## Shot noise in a blur volume

A photoresist is exposed by light of frequency $\nu$ travelling along $z$. The nominal line edge is the plane $x=0$, with $x$ pointing into the brighter region. The following conventions hold throughout.

- $D$ is the local dose: the energy per unit area that reaches the resist at the nominal edge.
- $\alpha$ is the absorption coefficient to base $e$, so that fluence decays as $e^{-\alpha z}$. It is uniform and is not changed by the exposure.
- $R$ is the resolution blur: the full width at half maximum, along each axis, of the kernel that averages absorption events.
- $\mathrm{ILS}=d\ln\bar n/dx$ at $x=0$, where $\bar n$ is the mean density of absorbed photons after blurring.
- $L$ is the root-mean-square displacement of the edge at one point of its surface, with no further averaging along the line or through the film.

Absorption events are independent and follow Poisson statistics. The chemistry that follows is a deterministic threshold response to the blurred density, so $L$ is the photon contribution to the roughness.

### Problem 1: How many photons does a blur volume absorb?

A cube of side $R$ is centred laterally on the nominal edge, and its front face is normal to the light. The fluence varies linearly with $x$ across the cube and equals $D$ at $x=0$ on the front face. Find the mean number $N$ of absorbed photons for $\alpha R\ll 1$, and bound the relative error of the result.

**Solution.** The linear variation averages to zero over the symmetric interval in $x$, so the energy entering the cube is $DR^2$. The fraction $1-e^{-\alpha R}$ is absorbed, and each photon carries $h\nu$:

$$N_{\text{exact}}=\frac{DR^2}{h\nu}\left(1-e^{-\alpha R}\right).$$

To first order in $\alpha R$ this becomes

$$N=\frac{\alpha D R^3}{h\nu}. \tag{1}$$

For $s>0$ the inequalities $s-s^2/2<1-e^{-s}<s$ hold. With $s=\alpha R$ they give

$$0<\frac{N-N_{\text{exact}}}{N}<\frac{\alpha R}{2}.$$

The corresponding density of absorbed photons at the edge is $n_0=\alpha D/(h\nu)$, and $N=n_0R^3$. The decay of fluence across the blur volume is dropped from here on.

### Problem 2: How large is the fluctuation after blurring?

Let the mean density of absorption events be $n(x)=n_0[1+f(x)]$, where $f$ is odd and $|f|\le 1$ within reach of the kernel. Events at positions $\mathbf r_i$ produce the blurred density at the origin

$$\rho=\frac{1}{R^3}\sum_i w\!\left(\frac{\mathbf r_i}{R}\right),\qquad \int w(\mathbf u)\,d^3u=1,$$

with $w\ge 0$ and even in each coordinate. Find the mean and the variance of $\rho$. Evaluate the variance for a cubic box and for a product of three triangular functions.

**Solution.** Divide space into small cells of volume $dV$. Their counts are independent Poisson variables, each with mean and variance $n\,dV$. A count in the cell at $\mathbf r$ enters $\rho$ with weight $w(\mathbf r/R)/R^3$. Means add with this weight and variances add with its square:

$$\langle\rho\rangle=\int n\,\frac{w}{R^3}\,dV,\qquad \operatorname{var}\rho=\int n\,\frac{w^2}{R^6}\,dV.$$

Both $w$ and $w^2$ are even, so the odd part $f$ drops out of both integrals. Substituting $\mathbf r=R\mathbf u$ gives

$$\langle\rho\rangle=n_0,\qquad \operatorname{var}\rho=\frac{c\,n_0}{R^3},\qquad c=\int w^2(\mathbf u)\,d^3u.$$

The relative variance is therefore

$$\frac{\operatorname{var}\rho}{n_0^2}=\frac{c}{N}. \tag{2}$$

For the box, $w=1$ where every $|u_j|<1/2$ and zero elsewhere, so $c=1$. For the triangular kernel, $w=\prod_j(1-|u_j|)$ where every $|u_j|<1$. Each axis then contributes

$$\int_{-1}^{1}(1-|u|)^2\,du=\frac23,$$

and $c=(2/3)^3=8/27$. Both kernels have full width $R$ at half maximum along each axis. The constant $c$ thus records the shape of the kernel once the meaning of $R$ is fixed.

### Problem 3: How far does the edge move?

The resist edge lies where the blurred density equals the threshold $n_0$. A fluctuation $\delta\rho$ is added to the mean profile $\bar n(x)$, for which $\bar n(0)=n_0$. Find $L$ to leading order in $\delta\rho/n_0$, with the fluctuation taken at the nominal edge.

**Solution.** The displaced edge $x_e$ satisfies $\bar n(x_e)+\delta\rho=n_0$. Near the origin $\bar n(x)=n_0(1+\mathrm{ILS}\,x)$ to first order, hence

$$x_e=-\frac{1}{\mathrm{ILS}}\,\frac{\delta\rho}{n_0}.$$

The minus sign states that an excess of absorbed photons moves the edge towards the darker side. Squaring, averaging and inserting (2) gives

$$L^2=\frac{c}{\mathrm{ILS}^2\,N}. \tag{3}$$

### Problem 4: Which combination is fixed?

Combine the results into a relation between $L$, $R$ and $D$. Show that the three cannot all be lowered at fixed $\mathrm{ILS}$, $\alpha$, $\nu$ and kernel shape. Find the dose required when $L$ and $R$ are both multiplied by a factor $s<1$.

**Solution.** Inserting (1) into (3) and multiplying by $R^3D$ gives

$$\boxed{L^2R^3D=\frac{c\,h\nu}{\alpha\,\mathrm{ILS}^2}} \tag{4}$$

The right-hand side contains the fixed quantities alone. The left-hand side increases strictly with each of $L$, $R$ and $D$. Lowering all three would lower the product, which contradicts (4).

If $L\to sL$ and $R\to sR$, the factor $L^2R^3$ changes by $s^5$. The dose must therefore change as

$$D\to s^{-5}D.$$

Two of the five powers come from the roughness, because the variance is inversely proportional to the number of photons. The other three come from the volume in which those photons are collected.

### Problem 5: Why must the log-slope be held fixed?

The unblurred density is $n_0[1+m\sin(2\pi x/p)]$ with period $p$ and modulation $0<m\le 1$. The box kernel acts on it. Find $\mathrm{ILS}$ as a function of $R$, and then the blur that minimises $L$ at fixed $D$, $\alpha$, $\nu$, $m$ and $p$ for $0<R<p$.

**Solution.** Averaging the sine over an interval of length $R$ multiplies its amplitude by $\sin q/q$, where $q=\pi R/p$. The logarithmic derivative at $x=0$ is

$$\mathrm{ILS}(R)=\frac{2\pi m}{p}\,\frac{\sin q}{q}.$$

The sine is odd, so (2) holds with $c=1$. Substituting $R=pq/\pi$ and $\mathrm{ILS}(R)$ into (4) gives

$$L^2=\frac{h\nu}{\alpha D}\,\frac{\pi}{4m^2p\,q\sin^2 q}.$$

The minimum of $L$ is the maximum of $q\sin^2q$ on $0<q<\pi$. Its derivative is $\sin q\,(\sin q+2q\cos q)$. The bracket is positive for $0<q\le\pi/2$. For $\pi/2<q<\pi$ its own derivative, $3\cos q-2q\sin q$, is negative, and the bracket falls from $1$ to $-2\pi$. There is thus one stationary point, a maximum of $q\sin^2q$, at

$$\tan q_*=-2q_*,\qquad \frac{R_*}{p}=\frac{q_*}{\pi}.$$

Numerically, $q_*=$ 1.84 and $R_*/p=$ 0.585.

For $R<R_*$, reducing the blur at fixed dose raises $L$. For $R_*<R<p$, reducing the blur lowers $L$, since the gain in slope outweighs the loss of photons. Part of that gain can be given up by a small reduction in dose, so $L$, $R$ and $D$ then all fall together. This agrees with (4), because $\mathrm{ILS}$ has risen and the right-hand side has fallen. The three-way limit of Problem 4 therefore needs its condition of fixed $\mathrm{ILS}$.

The roughness passes through a minimum at $R/p=$ 0.585 when the log-slope follows the blur, but falls steadily when $\mathrm{ILS}$ is held at its small-blur value $2\pi m/p$. Both curves show $L$ for the box kernel against $R/p$ at fixed $D$, $\alpha$, $\nu$, $m$ and $p$, divided by the minimum value $L_*$ of the first curve.

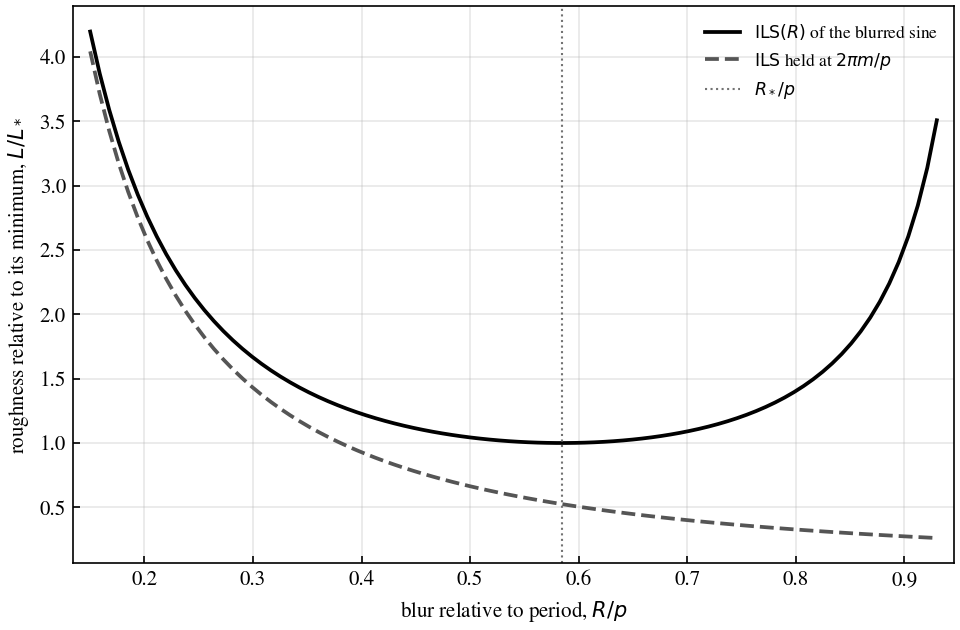

### Problem 6: An ArF exposure

A model resist is exposed at 193 nm with a local dose of 25 mJ/cm² at the edge and a blur of 10 nm. Assume an absorption coefficient of 0.001 nm⁻¹ and a blurred image log-slope of 0.04 nm⁻¹, with a density profile that is linear within reach of the kernel.

(a) Find $N$ and $L$ for the box kernel, and $L$ for the triangular kernel.

(b) For the box kernel, the roughness is to be 1 nm at the same $\mathrm{ILS}$. Find the dose required at unchanged blur, and the blur required at unchanged dose.

(c) Find the dose required to bring both $L$ and $R$ to $4/5$ of their values in (a), again for the box kernel and the same $\mathrm{ILS}$.

**Solution.** (a) The photon energy is $h\nu=hc_0/\lambda=$ 6.42 eV, where $c_0$ is the speed of light. The product $\alpha R$ is 0.0100, so by Problem 1 the relative error of the weak-absorption count is below 0.00500. Equation (1) gives

$N=$ 243 absorbed photons,

with a relative fluctuation $1/\sqrt N=$ 0.0642 for the box. Dividing by $\mathrm{ILS}$, as (3) requires, gives $L=$ 1.60 nm. The triangular kernel multiplies this by $\sqrt{8/27}$, which gives $L=$ 0.873 nm.

The product $\mathrm{ILS}\,R=$ 0.400 is below one, so the linear density stays positive within reach of both kernels.

(b) For the box, the fixed product is

$L^2R^3D=$ 4.02 × 10⁶ eV nm³.

At unchanged blur, $D\propto L^{-2}$, and the dose must rise to 64.3 mJ/cm². At unchanged dose, $R\propto L^{-2/3}$, and the blur must grow to 13.7 nm.

(c) With $s=4/5$, the dose is multiplied by $(5/4)^5=$ 3.05. The four operating points, all with the same $L^2R^3D$, are:

| Operating point | $L$ (nm) | $R$ (nm) | $D$ (mJ/cm²) |
|---|---:|---:|---:|
| Starting point | 1.60 | 10 | 25 |
| Smoother edge, paid for in dose | 1 | 10 | 64.3 |
| Smoother edge, paid for in blur | 1 | 13.7 | 25 |
| Smoother edge and smaller blur | 1.28 | 8 | 76.3 |

These values belong to the model with the assumed $\alpha$ and $\mathrm{ILS}$. Each improvement in the table is paid for by at least one of the other two quantities, as (4) requires.